# Surface-to-centre potential drop in a fully depleted double-gate body

## Premises and conventions

I consider a semiconductor body of thickness $t$ between two identical gates that share one voltage $V_G$. The coordinate $x$ runs across the body, with $x=0$ in the middle and the two surfaces at $x=\pm t/2$. My premises are:

1. The channel is long and the body is tall, so that the potential depends on $x$ alone.
2. The body has a uniform permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ and a uniform density $N_A$ of acceptors, all of them ionised.
3. The body is fully depleted: the mobile charge is dropped from Poisson's equation at every $x$. I return to this premise below and replace it by a bound.
4. Each gate insulator has capacitance $C_i$ per unit area and contains no charge. The interfaces between body and insulator carry no sheet charge.

The elementary charge $q$ is positive. The electrostatic potential $\psi$ is in volts, and the electron's potential energy is $-q\psi$. I write $\psi_s=\psi(\pm t/2)$ for the surface potential, once symmetry is shown, and $\psi_0=\psi(0)$ for the centre potential. The quantity I want is

$$\Delta=\psi_s-\psi_0 .$$

The zero of $\psi$ is the potential at which the hole density would equal $N_A$. The constant $V_{FB}$ is the gate voltage for which the surface potential and the insulator field both vanish. I abbreviate $U=V_G-V_{FB}$.

## Step 1: the general form of the potential

An ionised acceptor carries charge $-q$, so the charge density is $\rho=-qN_A$. Poisson's equation $\psi''=-\rho/\varepsilon$ becomes

$$\frac{d^2\psi}{dx^2}=\frac{qN_A}{\varepsilon}.$$

The right-hand side is constant. Two integrations give

$$\psi(x)=A+Bx+\frac{qN_A}{2\varepsilon}x^2 ,$$

with two constants that the gates must fix.

## Step 2: the gate conditions

At the right surface the potential rises towards the gate at the rate $\psi'(t/2)$. With no sheet charge at the interface, the normal displacement is continuous, so the gate-side charge per area is $\varepsilon\psi'(t/2)$. The voltage across the right insulator is this charge divided by $C_i$. Adding the surface potential gives

$$U=\psi(t/2)+\frac{\varepsilon}{C_i}\psi'(t/2).$$

At the left surface the outward direction is $-x$, which reverses the sign of the derivative:

$$U=\psi(-t/2)-\frac{\varepsilon}{C_i}\psi'(-t/2).$$

I insert the general form into both conditions. The constant and quadratic parts contribute equally to the two right-hand sides, whereas the linear part contributes with opposite signs. Subtracting the second condition from the first therefore leaves

$$B\left(t+\frac{2\varepsilon}{C_i}\right)=0 .$$

The bracket is positive, hence $B=0$. The potential is even in $x$, and its slope vanishes at the centre. Setting $x=0$ identifies $A=\psi_0$, so that

$$\psi(x)=\psi_0+\frac{qN_A}{2\varepsilon}x^2 .$$

## Step 3: the drop

At $x=t/2$ the square is $x^2=t^2/4$. The parabola then gives

$$\boxed{\;\Delta=\psi_s-\psi_0=\frac{qN_At^2}{8\varepsilon}\;}$$

The sign is positive: the negative acceptor charge lowers the potential in the middle relative to the surfaces. For electrons the middle is the place of higher potential energy, by $q\Delta$.

The slope at the right surface is

$$\psi'(t/2)=\frac{qN_At}{2\varepsilon}=\frac{4\Delta}{t}.$$

This is Gauss's law for half the body: each gate balances the acceptor charge $qN_At/2$ per unit area.

## Step 4: where the gate voltage goes

Neither $V_G$ nor $C_i$ appears in $\Delta$. To see what the gate does control, I put the parabola into the right gate condition. With the insulator voltage

$$V_i=\frac{qN_At}{2C_i},$$

the condition reads $U=\psi_0+\Delta+V_i$, or

$$\psi_0=U-\Delta-V_i .$$

Both $\Delta$ and $V_i$ are fixed by doping and geometry. Differentiation at fixed doping and geometry gives

$$\frac{d\psi_0}{dV_G}=\frac{d\psi_s}{dV_G}=1,\qquad \frac{d\Delta}{dV_G}=0 .$$

A change of gate voltage moves the whole parabola rigidly, by the full amount of the change.

## Step 5: contrast with a partially depleted body

Full depletion is essential to this independence. I check this with the abrupt depletion model: each surface has a depleted layer of width $W<t/2$, and the middle is neutral at $\psi=0$ with zero field. Integrating Poisson's equation from the inner edge of a layer to its surface gives

$$\psi_s=\frac{qN_AW^2}{2\varepsilon},\qquad U=\frac{qN_AW^2}{2\varepsilon}+\frac{qN_AW}{C_i}.$$

Here $\psi_0=0$, so the drop equals $\psi_s$. I differentiate both expressions with respect to $W$ and divide:

$$\frac{d(\psi_s-\psi_0)}{dV_G}=\frac{WC_i}{WC_i+\varepsilon}>0\qquad (0<W<t/2).$$

The drop grows with gate voltage because the amount of uncovered acceptor charge grows. When the layers meet, $W=t/2$, and the two expressions become

$$\psi_s=\Delta,\qquad U_{fd}=\Delta+V_i .$$

This agrees with Step 4 at $\psi_0=0$. In this model the drop rises up to $U=U_{fd}$ and stays at $\Delta$ from there on, as long as the mobile charge may be dropped. No acceptors are left to uncover.

## Step 6: a bound when mobile charge is present

I now want to know how far the result can be trusted when holes and electrons are kept. I take thermal equilibrium and Boltzmann statistics, with thermal voltage $V_T=k_BT/q$ and intrinsic density $n_i$. My zero of potential gives

$$p=N_Ae^{-\psi/V_T},\qquad n=\frac{n_i^2}{N_A}e^{\psi/V_T},$$

and Poisson's equation becomes

$$\psi''=\frac{q}{\varepsilon}\,(N_A+n-p).$$

**Symmetry.** The potential must again be even. Suppose that two solutions obey the same gate conditions, and let $w$ be their difference. Since $n-p$ increases with $\psi$, the difference obeys $w''=g(x)\,w$ with $g\ge 0$. Multiplying by $w$, integrating by parts and using the gate conditions gives

$$\int_{-t/2}^{t/2}\left(w'^2+g\,w^2\right)dx=-\frac{C_i}{\varepsilon}\left[w^2(t/2)+w^2(-t/2)\right].$$

The left side cannot be negative and the right side cannot be positive. Both vanish, so $w=0$ and the solution is unique. The mirror image of a solution is also a solution, hence the two coincide and $\psi'(0)=0$.

**The drop for any charge profile.** With $\psi'(0)=0$, one integration gives $\psi'(x)=\int_0^x\psi''(y)\,dy$. I integrate once more up to $t/2$ and exchange the order of integration. The source at $y$ contributes to the slope over the remaining length $t/2-y$, so

$$\psi_s-\psi_0=\frac{q}{\varepsilon}\int_0^{t/2}\left(\frac t2-y\right)(N_A+n-p)\,dy .$$

For $n=p=0$ the integral is $N_At^2/8$, and $\Delta$ returns.

**The bound.** Let $0<\delta<1$ be a tolerance, and suppose that $n\le\delta N_A$ and $p\le\delta N_A$ throughout the body. Both densities are non-negative, so $|n-p|\le\delta N_A$. The weight $t/2-y$ is non-negative as well. It follows that

$$(1-\delta)\,\Delta\;\le\;\psi_s-\psi_0\;\le\;(1+\delta)\,\Delta .$$

The symbol $\Delta$ keeps its meaning $qN_At^2/(8\varepsilon)$ here. A relative mobile charge of at most $\delta$ changes the drop by a relative amount of at most $\delta$.

**A window for the centre potential.** The supposition about $n$ and $p$ can be secured from $\psi_0$ alone. I require

$$V_T\ln\frac1\delta\;\le\;\psi_0\;\le\;V_T\ln\frac{\delta N_A^2}{n_i^2}-(1+\delta)\Delta .$$

The lower limit makes $p\le\delta N_A$ at the centre. Moving outwards, as long as $\psi\ge\psi_0$ the hole density stays below this limit and $\psi''\ge(1-\delta)qN_A/\varepsilon>0$. The slope starts at zero and grows, so $\psi$ rises and never returns to $\psi_0$. The hole condition therefore holds up to the surface.

For electrons, the condition $n\le\delta N_A$ means $\psi\le b$ with $b=V_T\ln(\delta N_A^2/n_i^2)$. As long as it holds, $\psi''\le(1+\delta)qN_A/\varepsilon$, and two integrations give

$$\psi(x)\le\psi_0+(1+\delta)\frac{qN_Ax^2}{2\varepsilon}.$$

For $|x|<t/2$ the right side is less than $\psi_0+(1+\delta)\Delta\le b$. By continuity $\psi$ cannot cross $b$ before the surface. Both conditions hold throughout the body, and the bound on the drop follows.

**The corresponding span of gate voltage.** The insulator voltage is now $(q/C_i)\int_0^{t/2}(N_A+n-p)\,dx$, which lies between $(1-\delta)V_i$ and $(1+\delta)V_i$. The gate condition says that $U$ is the sum of $\psi_0$, the drop and the insulator voltage. Between the two ends of the window, the last two terms can change by at most $2\delta(\Delta+V_i)$. If the window has width $\Psi$, the gate voltages at its ends differ by at least

$$\Psi-2\delta(\Delta+V_i).$$

This turns independence of gate voltage into a statement with a tolerance and a range.

## Step 7: what the fixed drop does to the electrons

I return to the parabola and use the Boltzmann factor for the sparse electrons in it. Their density relative to the centre is

$$\frac{n(x)}{n(0)}=\exp\left(\frac{qN_Ax^2}{2\varepsilon V_T}\right),\qquad \frac{n(t/2)}{n(0)}=e^{\Delta/V_T}.$$

The shape of this profile does not depend on $V_G$. The electron number per unit gate-plane area is

$$N_e=\frac{n_i^2}{N_A}\,e^{\psi_0/V_T}\int_{-t/2}^{t/2}\exp\left(\frac{4\Delta x^2}{t^2V_T}\right)dx .$$

The integral is a constant of the body, and $\psi_0$ follows $V_G$ one to one. Hence $N_e\propto e^{V_G/V_T}$, and a gate-voltage increase of $V_T\ln 10$ multiplies $N_e$ by ten. Doping sets the profile and the prefactor, but not this voltage per decade.

## Numerical illustration: a silicon fin

I take a fin of thickness $t=$ 20 nm with $N_A=$ 10¹⁸ cm⁻³ at 300 K. For silicon I use the compiled static dielectric constant $\varepsilon_r=$ 11.7 (300 K, Ioffe Institute). The drop is

$$\Delta=\frac{qN_At^2}{8\varepsilon_r\varepsilon_0}=\;$$ 77.3 mV.

The slope of the potential at the surface, $4\Delta/t$, is 15.5 mV/nm. The thermal voltage is 25.9 mV, so $\Delta/V_T=$ 2.99. In the depletion parabola the electron density at the surface is 19.9 times that at the centre, at every gate voltage within the premises.

For the gate I assume a model insulator of relative permittivity 4 and thickness 1 nm, with $C_i$ equal to its permittivity divided by its thickness. Its voltage is $V_i=$ 45.2 mV. In the abrupt depletion model the fin becomes fully depleted at $U_{fd}=\Delta+V_i=$ 123 mV above $V_{FB}$.

The plot below shows the drop and the centre potential against gate voltage in the abrupt depletion model, with the doping, fin thickness and insulator held at the values above. Up to $U_{fd}$ the drop grows while the centre stays at zero. Beyond $U_{fd}$ the drop remains at 77.3 mV, and the centre potential rises one to one with the gate voltage.

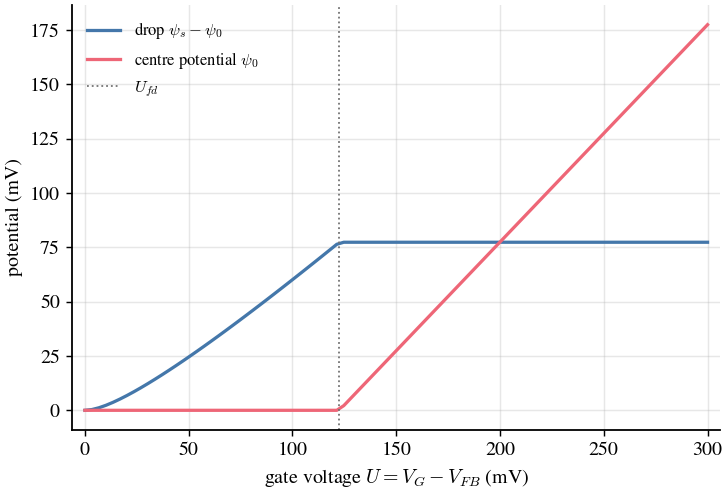

For the bound I choose the tolerance $\delta=$ 0.01 and assume an intrinsic density $n_i=$ 10¹⁰ cm⁻³ for the model. The window for the centre potential then runs from 119 mV to 755 mV. Between its ends the gate voltage changes by at least 634 mV. Throughout the window the drop stays between 76.6 mV and 78.1 mV.